\appendix
\section{Heterodyne speckle oscillations from an advancing growth front}

A film grows along $+z$ into vacuum. Its surface lies at the height $h(t)+u(\mathbf r,t)$, where $\mathbf r$ is the in-plane position, $h(t)=h_0+vt$ is the mean height, $v>0$ is the constant growth velocity, and $u$ is the roughness in the frame that moves with the front. Coherent X-rays scattered by the roughness interfere with those scattered by structure buried in the film. The problems below derive the autocorrelation of the resulting intensity from four premises.

\begin{enumerate}
\item The X-ray field is a monochromatic scalar wave with vacuum wave number $k$ and time factor $e^{-ickt}$. It follows the surface instantaneously and obeys $\nabla^2\psi+(k^2-4\pi r_e n)\psi=0$, where $n$ is the local electron density and $r_e=e^2/(4\pi\varepsilon_0m_ec^2)$. The electrons thus scatter as free particles, without absorption.
\item The material has the mean electron density $n_e$ and fills the half-space below the surface, so that no wave returns from a lower interface. It contains a weak inhomogeneity $\delta n_b(\mathbf r,z)$, fixed in time and located below the initial surface. Material deposited later is uniform.
\item The roughness and the buried inhomogeneity scatter once. The roughness is small compared with the inverse of the normal wave-vector transfer and is kept to first order. The in-plane transfer $\mathbf q_\parallel$ is nonzero, which excludes the specular beam.
\item The intensity is a classical quantity. Angular brackets denote averages over the deposition noise at fixed buried structure.
\end{enumerate}

\subsection*{Problem 1. Refraction at the surface}

A plane wave of unit amplitude falls at the grazing angle $\alpha$ on a flat surface at height $h$. Find the wave inside the film, with the phase of the incident wave referred to the fixed origin $z=0$.

\paragraph{Solution.}
The in-plane wave vector is conserved, so the field is a plane wave along the surface times a function $\phi(z)$. Define the critical wave number and the critical angle by
\begin{equation}
k_c^2=4\pi r_e n_e,\qquad \sin\alpha_c=k_c/k .
\label{eq:kc}
\end{equation}
The wave equation gives the normal wave numbers in vacuum and in the film,
\begin{equation}
\kappa=k\sin\alpha,\qquad \kappa'=\sqrt{k^2\sin^2\alpha-k_c^2}.
\label{eq:kappa}
\end{equation}
We take all grazing angles above $\alpha_c$, so that $\kappa'$ is real. Write $\phi=e^{-i\kappa z}+Ae^{i\kappa z}$ above the surface and $\phi=Be^{-i\kappa' z}$ below it. Continuity of $\phi$ and of its derivative at $z=h$ requires
\begin{equation}
\begin{aligned}
e^{-i\kappa h}+Ae^{i\kappa h}&=Be^{-i\kappa' h},\\
\kappa\left(e^{-i\kappa h}-Ae^{i\kappa h}\right)&=\kappa' Be^{-i\kappa' h}.
\end{aligned}
\end{equation}
Multiplying the first equation by $\kappa$ and adding the second eliminates $A$. The wave in the film is then
\begin{equation}
\phi(z)=T\,e^{-i\kappa h}\,e^{-i\kappa'(z-h)},\qquad
T=\frac{2\kappa}{\kappa+\kappa'},\qquad z\le h .
\label{eq:phi}
\end{equation}
Its modulus is independent of $h$. Its phase at a fixed buried point changes as the film grows, because a layer with normal wave number $\kappa'$ replaces a layer of vacuum with normal wave number $\kappa$.

\subsection*{Problem 2. The beat frequency}

The beam enters at the grazing angle $\alpha_i$ and is detected at the grazing angle $\alpha_f$. Find the fields scattered by the roughness and by the buried structure, and the rate at which growth changes their relative phase.

\paragraph{Solution.}
For single scattering, the distorted-wave Born approximation gives the amplitude as the integral of the density perturbation $\delta n$ times two flat-surface waves: the incident wave and, by reciprocity, the wave that a source at the detector would produce. With a constant prefactor dropped,
\begin{equation}
E=\int d^2r\,dz\;\delta n(\mathbf r,z,t)\,
e^{-i\mathbf q_\parallel\cdot\mathbf r}\,\phi_i(z)\,\phi_f(z).
\label{eq:dwba}
\end{equation}
The normal wave-vector transfers in vacuum and in the film are
\begin{equation}
\begin{aligned}
q_z&=\kappa_i+\kappa_f=k(\sin\alpha_i+\sin\alpha_f),\\
q_z'&=\kappa_i'+\kappa_f'
=\sqrt{k^2\sin^2\alpha_i-k_c^2}+\sqrt{k^2\sin^2\alpha_f-k_c^2}.
\end{aligned}
\label{eq:qz}
\end{equation}
By Eq.~\eqref{eq:phi}, $\phi_i\phi_f=T_iT_f\,e^{-iq_zh}e^{-iq_z'(z-h)}$ for $z\le h$.

The roughness adds or removes a sheet with $n_eu$ electrons per unit area. Since $\phi_i\phi_f$ is continuous at the surface, to first order in $u$ it may be evaluated at $z=h$. The sheet therefore contributes $T_iT_f\,n_e\,\tilde u(t)\,e^{-iq_zh}$, where $\tilde u(t)=\int d^2r\,u(\mathbf r,t)\,e^{-i\mathbf q_\parallel\cdot\mathbf r}$. The buried structure contributes $E_r\,e^{-i(q_z-q_z')h}$, with the constant
\begin{equation}
E_r=T_iT_f\int d^2r\,dz\;\delta n_b(\mathbf r,z)\,
e^{-i\mathbf q_\parallel\cdot\mathbf r-iq_z'z}.
\end{equation}
Insert $h=h_0+vt$ and define the surface field in the moving frame as $s(t)=T_iT_f\,n_e\,e^{-iq_z'h_0}\,\tilde u(t)$. The sum of the two contributions becomes
\begin{equation}
E(t)=e^{-i(q_z-q_z')h(t)}\left[E_r+s(t)\,e^{-i\omega t}\right],
\qquad \omega=q_z'v .
\label{eq:field}
\end{equation}
The prefactor has unit modulus and drops out of the intensity, so $E_r$ acts as a fixed coherent reference. Growth turns the phase of the surface wave at the rate $q_zv$ and that of the buried wave at the rate $(q_z-q_z')v$. The beat frequency is their difference, and it contains the transfer inside the film.

\subsection*{Problem 3. The surface field in the moving frame}

Let the roughness obey the linear growth equation
\begin{equation}
\partial_tu=\nu\nabla^2u-K\nabla^4u-\mathbf w\cdot\nabla u+\eta ,
\label{eq:growth}
\end{equation}
with positive smoothing coefficients $\nu$ and $K$ and a lateral drift velocity $\mathbf w$. The noise $\eta$ is Gaussian, of zero mean, white in time and statistically invariant under translations of the illuminated area, on which periodic boundary conditions are imposed. Find the statistics of $s$ in the stationary state and its normalized correlation
\begin{equation}
g(\tau)=\frac{\langle s^*(t)\,s(t+\tau)\rangle}{I_s},\qquad
I_s=\langle|s|^2\rangle .
\label{eq:gdef}
\end{equation}

\paragraph{Solution.}
The Fourier component at $\mathbf q_\parallel$ satisfies
\begin{equation}
\frac{d\tilde u}{dt}=-(\Gamma+i\mathbf q_\parallel\cdot\mathbf w)\,\tilde u+\tilde\eta,
\qquad \Gamma=\nu q_\parallel^2+Kq_\parallel^4 ,
\label{eq:Gamma}
\end{equation}
and its stationary solution is
\begin{equation}
\tilde u(t)=\int_0^\infty dy\;
e^{-(\Gamma+i\mathbf q_\parallel\cdot\mathbf w)y}\,\tilde\eta(t-y).
\end{equation}
This is linear in the noise, so $s$ is Gaussian with zero mean. A translation by $\mathbf a$ multiplies $\langle\tilde\eta(t)\tilde\eta(t')\rangle$ by $e^{-2i\mathbf q_\parallel\cdot\mathbf a}$. The average must be unchanged for every $\mathbf a$, and $\mathbf q_\parallel\ne0$, so it vanishes. Hence $\langle s(t)s(t')\rangle=0$: the surface field is a circular Gaussian process.

Write $\langle\tilde\eta^*(t)\tilde\eta(t')\rangle=D\,\delta(t-t')$, with $D$ the noise strength. For $\tau\ge0$, the convention from here on,
\begin{equation}
\langle\tilde u^*(t)\,\tilde u(t+\tau)\rangle
=D\,e^{-i\mathbf q_\parallel\cdot\mathbf w\tau}
\int_0^\infty dy\;e^{-\Gamma y}e^{-\Gamma(y+\tau)} .
\end{equation}
The integral equals $e^{-\Gamma\tau}/(2\Gamma)$, and normalization gives
\begin{equation}
g(\tau)=e^{-\Gamma\tau}\,e^{-i\mathbf q_\parallel\cdot\mathbf w\tau}.
\label{eq:g}
\end{equation}
When $\mathbf q_\parallel\cdot\mathbf w=0$, the correlation is real and positive, $g=|g|=e^{-\Gamma\tau}$.

\subsection*{Problem 4. Intensity fluctuations of one coherent mode}

Find the mean and the autocovariance of $I(t)=|E(t)|^2$ when $s$ is a stationary circular Gaussian process with an arbitrary correlation $g$.

\paragraph{Solution.}
Put $S(t)=s(t)e^{-i\omega t}$ and $I_r=|E_r|^2$, and let the indices $1$ and $2$ denote the times $t$ and $t+\tau$. The field $S$ is again circular and Gaussian, with
\begin{equation}
\langle S_1^*S_2\rangle=I_s\,g(\tau)\,e^{-i\omega\tau},\qquad
\langle S_1S_2\rangle=0 .
\end{equation}
Since $\langle S\rangle=0$, the mean intensity is $I_r+I_s$. The fluctuation about it has a linear and a quadratic part,
\begin{equation}
\delta I=\left(E_r^*S+E_rS^*\right)+\left(|S|^2-I_s\right).
\end{equation}
In $\langle\delta I_1\delta I_2\rangle$ the products of a linear with a quadratic part are odd moments of a zero-mean Gaussian process and vanish. In the product of the two linear parts, the terms with $\langle S_1S_2\rangle$ and its conjugate vanish, leaving $2I_r\,\mathrm{Re}\langle S_1^*S_2\rangle$. For the quadratic parts, Isserlis' theorem for Gaussian moments gives
\begin{equation}
\langle|S_1|^2|S_2|^2\rangle
=I_s^2+|\langle S_1^*S_2\rangle|^2+|\langle S_1S_2\rangle|^2
=I_s^2\left(1+|g|^2\right).
\end{equation}
Subtracting $I_s^2$ and adding the linear contribution, we obtain
\begin{equation}
\langle\delta I_1\delta I_2\rangle
=I_s^2|g|^2+2I_rI_s\,\mathrm{Re}\!\left[g\,e^{-i\omega\tau}\right].
\label{eq:cov}
\end{equation}
The first term is the interference of the surface field with itself, and the common phase due to growth cancels in it. The second is the heterodyne term, in which the reference makes that phase observable. Neither term depends on $t$ or on the phase of $E_r$.

\subsection*{Problem 5. The heterodyne correlation function}

A detector pixel adds the intensities of $M$ modes. Their surface fields are statistically independent and share the same $I_s$, $g$ and $\omega$. Their fixed references have the intensities $I_{r,m}$, which may differ.
(a) Find $g_2(\tau)=\langle I(t)I(t+\tau)\rangle/\bar I^2$, where $I$ is now the summed intensity and $\bar I$ its mean, in terms of the surface fraction $x=MI_s/\bar I$.
(b) Find what changes if numerator and mean are also averaged over pixels whose $I_{r,m}$ are independent and exponentially distributed with a common mean.

\paragraph{Solution.}
(a) The covariances of independent modes add. With $I_s=x\bar I/M$ and $\sum_mI_{r,m}=(1-x)\bar I$, the sum of Eq.~\eqref{eq:cov} over the modes is
\begin{equation}
\langle\delta I_1\delta I_2\rangle=\frac{\bar I^2}{M}
\left\{x^2|g|^2+2x(1-x)\,\mathrm{Re}\!\left[g\,e^{-i\omega\tau}\right]\right\}.
\label{eq:sum}
\end{equation}
Define the contrast $C=1/M$. For a real, non-negative $g$, division by $\bar I^2$ gives the heterodyne correlation function
\begin{equation}
g_2(\tau)=1+C\left[x^2|g|^2+2x(1-x)\,|g|\cos(q_z'v\tau)\right].
\label{eq:main}
\end{equation}
The period $P$ of the cosine measures the growth velocity:
\begin{equation}
P=\frac{2\pi}{q_z'v},\qquad v=\frac{2\pi}{q_z'P}.
\label{eq:period}
\end{equation}
One period corresponds to the deposition of a thickness $2\pi/q_z'$.

At zero delay, $g_2(0)=1+Cx(2-x)$. The coefficient $2x(1-x)$ of the oscillation is largest at $x=1/2$ and vanishes at $x=1$, where Eq.~\eqref{eq:main} reduces to the Siegert relation $g_2=1+C|g|^2$ and the beat disappears. With a lateral drift, Eqs.~\eqref{eq:g} and \eqref{eq:sum} replace the frequency $q_z'v$ by $q_z'v+\mathbf q_\parallel\cdot\mathbf w$. Equation~\eqref{eq:period} therefore rests on $\mathbf q_\parallel\cdot\mathbf w=0$, which we adopt from here on.

(b) Let $\bar I$ and $x$ now refer to the average over pixels. The covariance is linear in the $I_{r,m}$, so its average keeps the form of Eq.~\eqref{eq:sum}. In addition, the mean intensity varies from pixel to pixel. The variance of an exponential distribution is the square of its mean, so the $M$ references contribute $M[(1-x)\bar I/M]^2=C(1-x)^2\bar I^2$. This completes a square:
\begin{equation}
g_2^{\mathrm{pix}}(\tau)=g_2(\tau)+C(1-x)^2
=1+C\left|1-x+x\,g\,e^{-i\omega\tau}\right|^2 .
\end{equation}
The average over pixels raises the baseline and leaves the beat frequency unchanged. The remaining problems use the fixed reference of part (a).

\subsection*{Problem 6. Extracting the velocity}

(a) For $g=e^{-\Gamma\tau}$ and $0<x<2/3$, relate the period to the delays $\tau_1<\tau_2<\dots$ at which $g_2$ crosses $1$.
(b) Show that the beat frequencies at two exit angles, $\alpha_f=\alpha_i$ and $\alpha_f=\alpha_b>\alpha_i$, determine both $v$ and $k_c$. An in-plane deflection keeps $\mathbf q_\parallel$ nonzero at both angles.

\paragraph{Solution.}
(a) Equation~\eqref{eq:main} factorizes as
\begin{equation}
g_2-1=2Cx(1-x)\,e^{-2\Gamma\tau}\left[p+e^{\Gamma\tau}\cos\omega\tau\right],
\qquad p=\frac{x}{2(1-x)},
\end{equation}
with $0<p<1$. The bracket is positive wherever $\cos\omega\tau\ge0$. On each interval where the cosine is negative, the bracket equals $p$ at both ends, is negative at the midpoint, and has a single stationary point, at $\tan\omega\tau=\Gamma/\omega$. It therefore has one zero on each side of the midpoint. At these zeros $\cos\omega\tau_n=-p\,e^{-\Gamma\tau_n}$, so the first two downward crossings obey
\begin{equation}
\omega\tau_1=\frac{\pi}{2}+\epsilon_1,\qquad
\omega\tau_3=\frac{5\pi}{2}+\epsilon_3,\qquad
\epsilon_n=\arcsin\!\left(p\,e^{-\Gamma\tau_n}\right).
\end{equation}
Subtraction gives the velocity when $x$ and $\Gamma$ are known:
\begin{equation}
v=\frac{2\pi-\epsilon_1+\epsilon_3}{q_z'\,(\tau_3-\tau_1)} .
\label{eq:cross}
\end{equation}
Since $0<\epsilon_3<\epsilon_1<\arcsin p$, the spacing of the two crossings falls short of the period by a fraction whose bound is independent of $\Gamma$ and $C$:
\begin{equation}
0<1-\frac{\tau_3-\tau_1}{P}=\frac{\epsilon_1-\epsilon_3}{2\pi}
<\frac{\arcsin p}{2\pi}.
\label{eq:bound}
\end{equation}

(b) The two frequencies are $\omega_a=2v\kappa_i'$ and $\omega_b=v(\kappa_i'+\kappa_b')$, so that $v\kappa_i'=\omega_a/2$ and $v\kappa_b'=\omega_b-\omega_a/2$. By Eq.~\eqref{eq:kappa}, the critical wave number cancels in the difference of their squares:
\begin{equation}
v^2k^2\left(\sin^2\alpha_b-\sin^2\alpha_i\right)
=\left(\omega_b-\frac{\omega_a}{2}\right)^2-\frac{\omega_a^2}{4}
=\omega_b(\omega_b-\omega_a).
\end{equation}
Solving for $v$, and then using $\kappa_i'=\omega_a/(2v)$, we find
\begin{equation}
v=\frac1k\sqrt{\frac{\omega_b(\omega_b-\omega_a)}{\sin^2\alpha_b-\sin^2\alpha_i}},
\qquad
k_c^2=k^2\sin^2\alpha_i-\frac{\omega_a^2}{4v^2}.
\label{eq:two}
\end{equation}
The velocity thus follows without prior knowledge of the film density.

\subsection*{Problem 7. Deposition of a Ta$_2$O$_5$ film}

A model film of composition Ta$_2$O$_5$ satisfies the four premises. It has an assumed mass density $\varrho=8.0\,\mathrm{g\,cm^{-3}}$ and grows at an assumed velocity $v=0.05\,\mathrm{nm\,s^{-1}}$. The atomic numbers of Ta and O are 73 and 8, and their masses are 180.95 and 16.00 amu. Photons of energy 8.0 keV arrive at $\alpha_i=0.5^\circ$, and the detector selects $q_\parallel=0.1\,\mathrm{nm^{-1}}$. Further assumed parameters are $\nu=0.2\,\mathrm{nm^2\,s^{-1}}$, $K=10\,\mathrm{nm^4\,s^{-1}}$, $x=0.2$ and $M=4$. All results are those of this model.

(a) Find the period at the exit angles $0.5^\circ$, $0.6^\circ$ and $1.0^\circ$, and the error in $v$ if refraction is ignored.
(b) Evaluate $g_2$ at $\alpha_f=0.6^\circ$ and recover $v$ from its crossings.
(c) For a second model film of the same composition, take as hypothetical readings the periods $P_a=200$ s at $\alpha_f=\alpha_i$ and $P_b=110$ s at $\alpha_b=1.0^\circ$. Find its growth velocity and mass density.

\paragraph{Solution.}
(a) A formula unit has $Z_u=186$ electrons and the mass $m_u=441.9$ amu. The electron density is $n_e=Z_u\varrho/m_u=2.03$~\AA$^{-3}$. The photon energy divided by $\hbar c$ gives $k=40.5\,\mathrm{nm^{-1}}$, and Eq.~\eqref{eq:kc} gives $k_c=0.268\,\mathrm{nm^{-1}}$ and $\alpha_c=0.379^\circ$. All the chosen angles exceed $\alpha_c$, so Eqs.~\eqref{eq:qz} and \eqref{eq:period} apply:

\begin{center}
\begin{tabular}{ccccc}
\hline
$\alpha_f$ (deg) & $q_z$ (nm$^{-1}$) & $q_z'$ (nm$^{-1}$) & $P$ (s) & $q_z'/q_z$\\
\hline
0.5 & 0.708 & 0.462 & 272 & 0.653\\
0.6 & 0.778 & 0.560 & 224 & 0.720\\
1.0 & 1.06 & 0.886 & 142 & 0.835\\
\hline
\end{tabular}
\end{center}

An analysis with the vacuum transfer returns $2\pi/(q_zP)=v\,q_z'/q_z$, so the last column is the ratio of the apparent to the true velocity. At $\alpha_f=0.6^\circ$ the apparent velocity is too low by 28\,\%. One period at this angle corresponds to 11.2 nm of growth.

(b) Equation~\eqref{eq:Gamma} gives the correlation time $1/\Gamma=333$ s, which is longer than the period. With $C=0.25$, Eq.~\eqref{eq:main} starts at $g_2(0)=1.090$, lies below unity at half a period, $g_2(P/2)=0.948$, and returns to $g_2(P)=1.043$. Numerical solution of $g_2=1$ places the first two downward crossings at $\tau_1=59.8$ s and $\tau_3=282.3$ s. Their spacing is shorter than $P$ by 0.81\,\%, within the bound of 2.0\,\% set by Eq.~\eqref{eq:bound}, and this shortfall is smaller than the error from ignoring refraction. With $\epsilon_1=0.105$ and $\epsilon_3=0.0536$, Eq.~\eqref{eq:cross} returns $v=0.0500\,\mathrm{nm\,s^{-1}}$, the assumed value.

How much does refraction change the oscillation that the detector records? The figure shows Eq.~\eqref{eq:main} at $\alpha_f=0.6^\circ$ for $v=0.05\,\mathrm{nm\,s^{-1}}$, $x=0.2$, $M=4$ and $1/\Gamma=333$ s, with the downward crossings $\tau_1$ and $\tau_3$ marked, together with the curve obtained when $q_z$ replaces $q_z'$. Both decay under the same envelope, but refraction lengthens the period from 161 s to 224 s, so that the two are clearly out of step by the first return to a maximum.

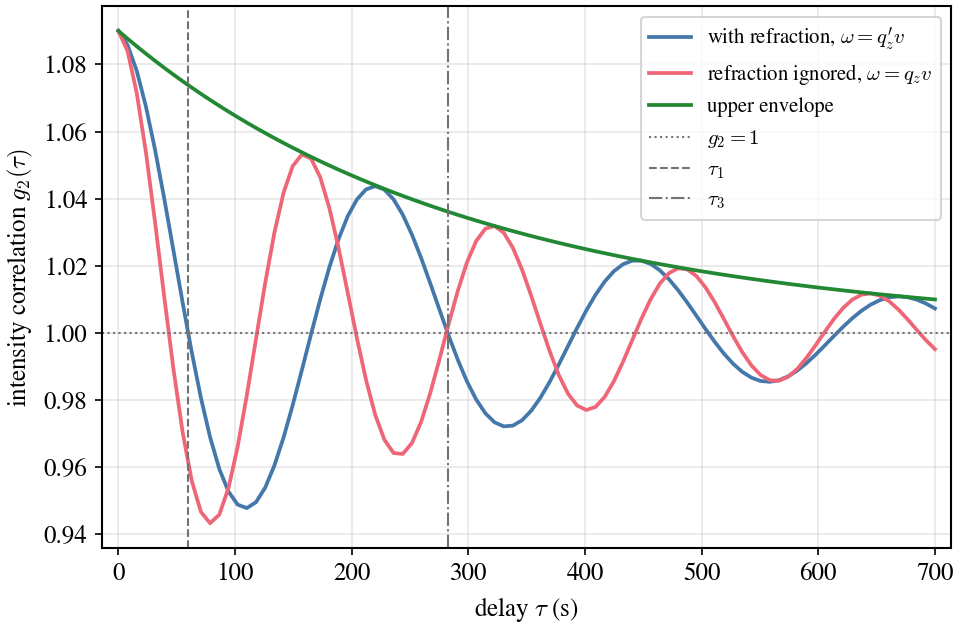

(c) The vacuum transfers would give two different velocities for the same front, $0.0444$ and $0.0538\,\mathrm{nm\,s^{-1}}$. Inserting $\omega_a=2\pi/P_a$ and $\omega_b=2\pi/P_b$ into Eq.~\eqref{eq:two} instead gives $k_c=0.249\,\mathrm{nm^{-1}}$ and a single velocity. The density follows from Eq.~\eqref{eq:kc}, so that for the second film
\begin{equation}
v=0.0625\,\mathrm{nm\,s^{-1}},\qquad
\varrho=\frac{m_uk_c^2}{4\pi r_eZ_u}=6.91\,\mathrm{g\,cm^{-3}} .
\end{equation}